# Vapour lift on a silicon droplet above a 1 Pa melt

**Comment 1: what $p$ and $n$ mean.** Let $p$ be the equilibrium vapour pressure at the melt temperature $T$, and $n=p/(k_BT)$ the corresponding equilibrium density. The melt emits the upward half of a Maxwell distribution and condenses every atom that returns. With $\theta$ measured from the upward vertical,

$$f(\mathbf v)=n\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mv^2/(2k_BT)},\qquad 0\le\theta<\frac{\pi}{2},$$

and $f=0$ for downward velocities. The density above the melt is therefore $n/2$.

**Comment 2: what the droplet does.** The droplet is a sphere of radius $a$ and density $\rho$, at rest. It captures every incident atom and re-emits uniformly over its surface, so the recoils of re-emission sum to zero. The melt fills the whole lower hemisphere of its view, atoms do not collide in flight, and the only forces are vapour lift and weight.

**Comment 3: a wrong attempt.** *This attempt is wrong, and so is its answer.*

The upward momentum crossing unit horizontal area per unit time is

$$\int m v_z^2 f\,d^3v=\frac p2 .$$

The sphere has projected area $\pi a^2$, so

$$F=\frac p2\,\pi a^2 .$$

Equating this to the weight $\frac43\pi a^3\rho g$ gives

$$a_{\text{wrong}}=\frac{3p}{8\rho g}.$$

**Comment 4: the symptom.** Apply the same step to atoms instead of momentum. With mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$, the upward flux through a horizontal plane is $n\bar v/4$, so the sphere would capture $\pi a^2n\bar v/4$ atoms per unit time.

Now add the mirror-image downward stream. The two streams together form an equilibrium gas of density $n$, and the attempt predicts a total capture rate of $\pi a^2n\bar v/2$. But each element of a surface in that gas receives $n\bar v/4$ per unit area, and the sphere has area $4\pi a^2$. The total must be $\pi a^2n\bar v$. Half the atoms are missing.

**Comment 5: the faulty line.** The pressure $p/2$ is correct for a horizontal absorbing plane. The fault is the line $F=(p/2)\pi a^2$. A horizontal disc presents the area $\pi a^2\cos\theta$ to atoms arriving at angle $\theta$; a sphere presents $\pi a^2$ to every direction. The planar pressure already contains the disc's factor $\cos\theta$, which does not belong to the sphere.

**Comment 6: the mended derivation.** Atoms in the velocity element $d^3v$ strike the sphere at the rate $\pi a^2v f\,d^3v$, and each delivers upward momentum $mv\cos\theta$. Hence

$$F=\pi a^2\int mv^2\cos\theta\,f\,d^3v .$$

The speed and angle integrals separate. For the full Maxwell distribution $mn\langle v^2\rangle=3nk_BT=3p$, while

$$\frac1{4\pi}\int_0^{2\pi}d\phi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\frac14 .$$

Therefore

$$F=\frac34\,p\,\pi a^2 .$$

Lift exceeds weight when

$$\frac34p\pi a^2>\frac43\pi a^3\rho g,\qquad\text{that is,}\qquad a<a_{\max}=\frac{9p}{16\rho g}.$$

At $a=a_{\max}$ the forces balance. Since $F$ does not depend on height in this model, the balance is neutral: a small vertical displacement produces no restoring force.

**Comment 7: where the factor $3/2$ comes from.** The sphere captures $\pi a^2n\bar v/2$ atoms per unit time, twice as many as a horizontal disc of the same radius. Its atoms arrive more obliquely on average: the mean of $\cos\theta$ over captured atoms is $1/2$ for the sphere and $2/3$ for the disc. The speed distribution of captured atoms is the same for both. The force ratio is thus

$$2\times\frac{1/2}{2/3}=\frac32 .$$

**Comment 8: the size of the error.** Take $p=$ 1 Pa, $g=$ 9.81 m/s² and an assumed droplet density of 2500 kg/m³. The radii below belong to this model of silicon droplets.

| Force used | Limiting radius (µm) | Limiting mass (kg) |
|---|---:|---:|
| Wrong, $(p/2)\pi a^2$ | 15.3 | 3.74 × 10⁻¹¹ |
| Mended, $(3/4)p\pi a^2$ | 22.9 | 1.26 × 10⁻¹⁰ |

The slip makes the limiting radius too small by 7.65 µm, one third of the correct value. Because mass varies as $a^3$, the correct limiting mass is $27/8$ times the wrong one.

A droplet of radius 20 µm lies between the two limits. Its lift-to-weight ratio is $a_{\max}/a=$ 1.15, so it rises when released from rest. The wrong force gives 0.765 and predicts that it falls.

The mended and the wrong lift are compared with the droplet's weight as the radius $a$ varies, for $p=$ 1 Pa, $g=$ 9.81 m/s² and $\rho=$ 2500 kg/m³. The weight curve crosses the wrong lift at 15.3 µm and the mended lift only at 22.9 µm. At the marked radius of 20 µm the weight lies between the two, so the choice of force decides whether the droplet rises or falls.

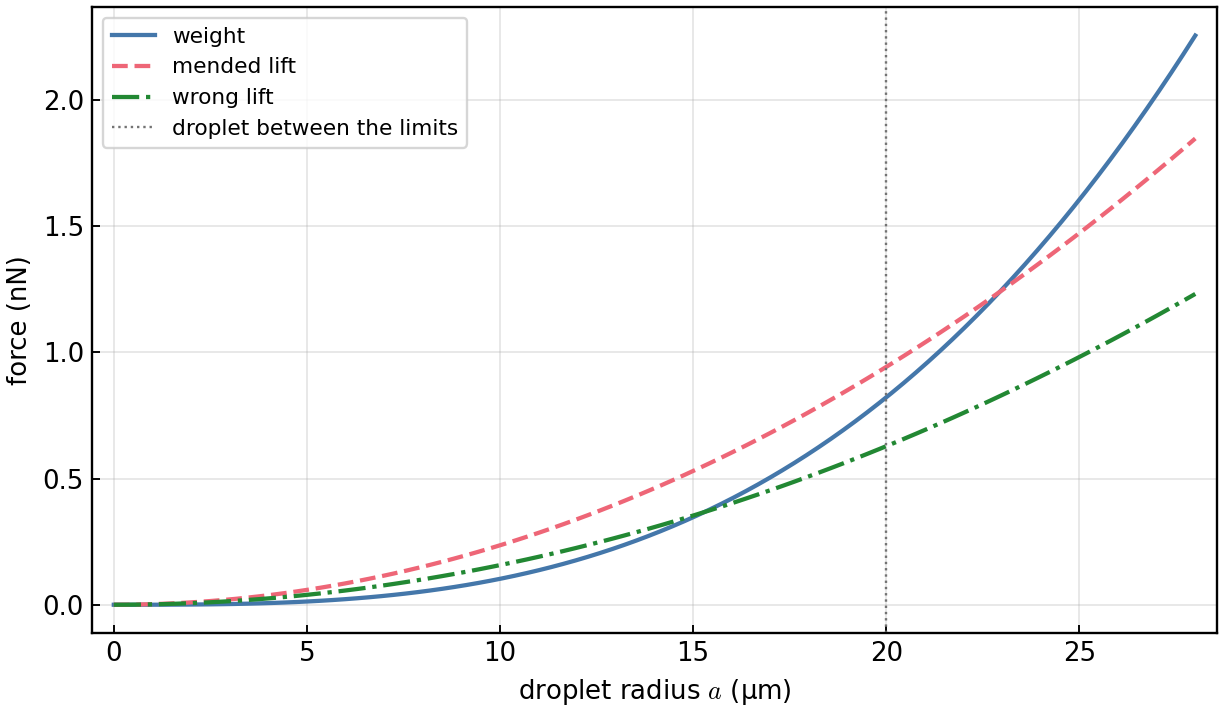

